# Double occupancy in the spin model of a Hubbard dimer: why is it not zero?

## Question

I am modelling two neighbouring donors in a semiconductor as a Hubbard dimer with two electrons:

$$H=UD-tK,\qquad D=\sum_{i=1,2}n_{i\uparrow}n_{i\downarrow},\qquad K=\sum_\sigma\left(c^\dagger_{1\sigma}c_{2\sigma}+c^\dagger_{2\sigma}c_{1\sigma}\right).$$

The assumed parameters are $t$ = 2 meV and $U$ = 20 meV. The spin model keeps the four states with one electron per site. If $P$ projects onto them, then $PDP=0$, yet the ground state of $H$ contains doubly occupied sites.

1. Which spin operator represents $D$, and what is its mean in the ground state and at $T$ = 10 K?
2. Can I multiply effective operators, and do their commutators survive?

## Answer

The transformation that turns $H$ into a spin Hamiltonian has to be applied to the observable too. Throughout, $t,U>0$, spins are in units of $\hbar$, and $Q=1-P$. With two electrons $D$ has eigenvalues 0 and 1, so $D=Q$.

### The effective operator

Call the range of $P$ the model space. The four lowest orthonormal eigenstates $\psi_k$ of $H$, with energies $E_k$, span the target space, whose projector is $\Pi$. Provided the projections $P\psi_k$ are linearly independent, as they will be here, a wave operator is defined by

$$\Omega=P+\chi,\qquad \chi=Q\chi P,\qquad \Omega P\psi_k=\psi_k .$$

Its metric $M=\Omega^\dagger\Omega=P+\chi^\dagger\chi$ is positive definite on the model space, where its powers are taken. The operator $W=\Omega M^{-1/2}$ therefore maps the model space isometrically onto the target space:

$$W^\dagger W=P,\qquad WW^\dagger=\Pi .$$

The des Cloizeaux vectors $\phi_k=W^\dagger\psi_k=M^{1/2}P\psi_k$ are orthonormal and obey $W\phi_k=\psi_k$. Hence

$$\boxed{A_{\rm eff}=W^\dagger AW=M^{-1/2}\Omega^\dagger A\,\Omega M^{-1/2}}$$

satisfies $\langle\phi_j|A_{\rm eff}|\phi_k\rangle=\langle\psi_j|A|\psi_k\rangle$ for every operator $A$.

To expand in $t/U$, project the Schrödinger equation with $Q$:

$$(U-E_k-tQKQ)\,Q\psi_k=tQKP\psi_k .$$

Since $E_k\to0$ as $t\to0$, the first-order term of $\chi$ is $\chi_1=(t/U)QKP$. The correction to $M$ starts at second order, so for $A$ independent of $t$,

$$A_{\rm eff}=PAP+PA\chi_1+\chi_1^\dagger AP+O(t^2/U^2).$$

For $A=D$ all three terms vanish, because $PD=DP=0$. Double occupancy starts at second order.

### Solving the dimer

The model space contains the triplet $|T_0\rangle,|T_\pm\rangle$ and the singlet $|S\rangle$. Fix the phases by

$$|S\rangle,\,|T_0\rangle=\frac{c^\dagger_{1\uparrow}c^\dagger_{2\downarrow}\mp c^\dagger_{1\downarrow}c^\dagger_{2\uparrow}}{\sqrt2}|0\rangle,\qquad |d_\pm\rangle=\frac{c^\dagger_{1\uparrow}c^\dagger_{1\downarrow}\pm c^\dagger_{2\uparrow}c^\dagger_{2\downarrow}}{\sqrt2}|0\rangle,$$

with the upper sign for $|S\rangle$. Then $K|S\rangle=2|d_+\rangle$ and $K|d_+\rangle=2|S\rangle$, while $K$ annihilates the triplet and $|d_-\rangle$. The triplet has energy 0, and $|d_-\rangle$ has energy $U$. The remaining block, in the basis $|S\rangle,|d_+\rangle$, is

$$\begin{pmatrix}0&-2t\\-2t&U\end{pmatrix}.$$

Its eigenvalues are $-J$ and $U+J$, where

$$J=\frac{R-U}{2},\qquad R=\sqrt{U^2+16t^2}.$$

The ground state is $\psi_S=\cos\theta\,|S\rangle+\sin\theta\,|d_+\rangle$ with $\tan\theta=J/2t$. The secular equation $J(J+U)=4t^2$ gives $\sin^2\theta=J/R$ and $\sin\theta\cos\theta=2t/R$.

With the singlet projector $P_S=\tfrac14-\mathbf S_1\cdot\mathbf S_2$ on the model space,

$$\chi=\tan\theta\,|d_+\rangle\langle S|,\qquad M=P+\tan^2\theta\,P_S .$$

Thus $W$ sends $|S\rangle$ to $\psi_S$ and leaves the triplet unchanged. It follows that $H_{\rm eff}=-JP_S$ and

$$\boxed{D_{\rm eff}=\sin^2\theta\,P_S=\frac12\left(1-\frac UR\right)\left(\frac14-\mathbf S_1\cdot\mathbf S_2\right)}$$

The coefficient equals $\partial(-J)/\partial U$, as the Hellmann–Feynman theorem requires, and its leading term is $4t^2/U^2$.

The hopping operator illustrates the first-order formula: $K_{\rm eff}=(8t/R)P_S$, whose leading term is $PK\chi_1+\chi_1^\dagger KP=(8t/U)P_S$.

### Numbers for the model

The data give $R$ = 21.5 meV and the following singlet values.

| Quantity | Closed form | Leading order in $t/U$ |
|---|---|---|
| Exchange $J$ | 0.770 meV | 0.800 meV |
| $\langle D\rangle$ | 0.0358 | 0.0400 |
| $\langle K\rangle$ | 0.743 | 0.800 |

In the canonical ensemble of the spin model at 10 K, where $k_BT$ = 0.862 meV, the singlet has probability

$$p_S=\frac{1}{1+3e^{-J/k_BT}},$$

which is 0.449. The triplet contributes no double occupancy, so $\langle D\rangle_T=p_S\sin^2\theta$ = 0.0161, summed over both sites.

The ground-state double occupancy $\sin^2\theta$ is compared with its leading term $4t^2/U^2$ and with the thermal mean at 10 K, as functions of $t$ at fixed $U$ = 20 meV. The leading term is 12% too large at the assumed $t$ = 2 meV and grows without bound, whereas the closed form levels off towards $1/2$. The thermal mean is a quarter of the ground-state value for $J\ll k_BT$, where the four spin states are equally likely, and joins it for $J\gg k_BT$.

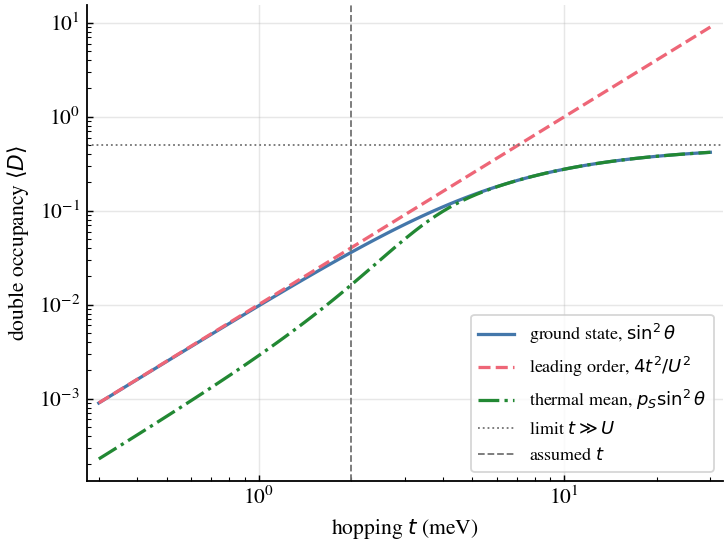

### Products and commutators

Using $WW^\dagger=\Pi$,

$$(AB)_{\rm eff}-A_{\rm eff}B_{\rm eff}=W^\dagger A(1-\Pi)BW .$$

The right side collects the intermediate states outside the target space. Because $(1-\Pi)W=0$ and $W^\dagger(1-\Pi)=0$, it vanishes **if either $A$ or $B$ commutes with $\Pi$**. The same condition covers the reversed product, and therefore gives

$$[A,B]_{\rm eff}=[A_{\rm eff},B_{\rm eff}].$$

The Hamiltonian commutes with $\Pi$, so $[H,A]_{\rm eff}=[H_{\rm eff},A_{\rm eff}]$ for every $A$: Heisenberg's equation of motion carries over. The total spin also commutes with $\Pi$, since the target space consists of complete multiplets, so its algebra is preserved.

The operator $D$ does not commute with $\Pi$, because $D\psi_S=\sin\theta\,|d_+\rangle$ has a component outside the target space. From $D^2=D$,

$$(D^2)_{\rm eff}-(D_{\rm eff})^2=\sin^2\theta\cos^2\theta\,P_S=\frac{4t^2}{R^2}P_S .$$

The coefficient, 0.0345, is the ground-state variance of $D$. Squaring $D_{\rm eff}$ would give zero variance instead.

Commutators can change too. The staggered spin $m=S_1^z-S_2^z$ commutes with $D$, both being functions of occupation numbers. It interchanges $|S\rangle$ and $|T_0\rangle$ and annihilates the other four basis states, so

$$m_{\rm eff}=\cos\theta\,\big(|S\rangle\langle T_0|+|T_0\rangle\langle S|\big).$$

Consequently $[D,m]_{\rm eff}=0$, whereas

$$[D_{\rm eff},m_{\rm eff}]=\sin^2\theta\cos\theta\,\big(|S\rangle\langle T_0|-|T_0\rangle\langle S|\big),$$

with a coefficient of 0.0351. When neither factor commutes with $\Pi$, form the product in the full space first and then transform it.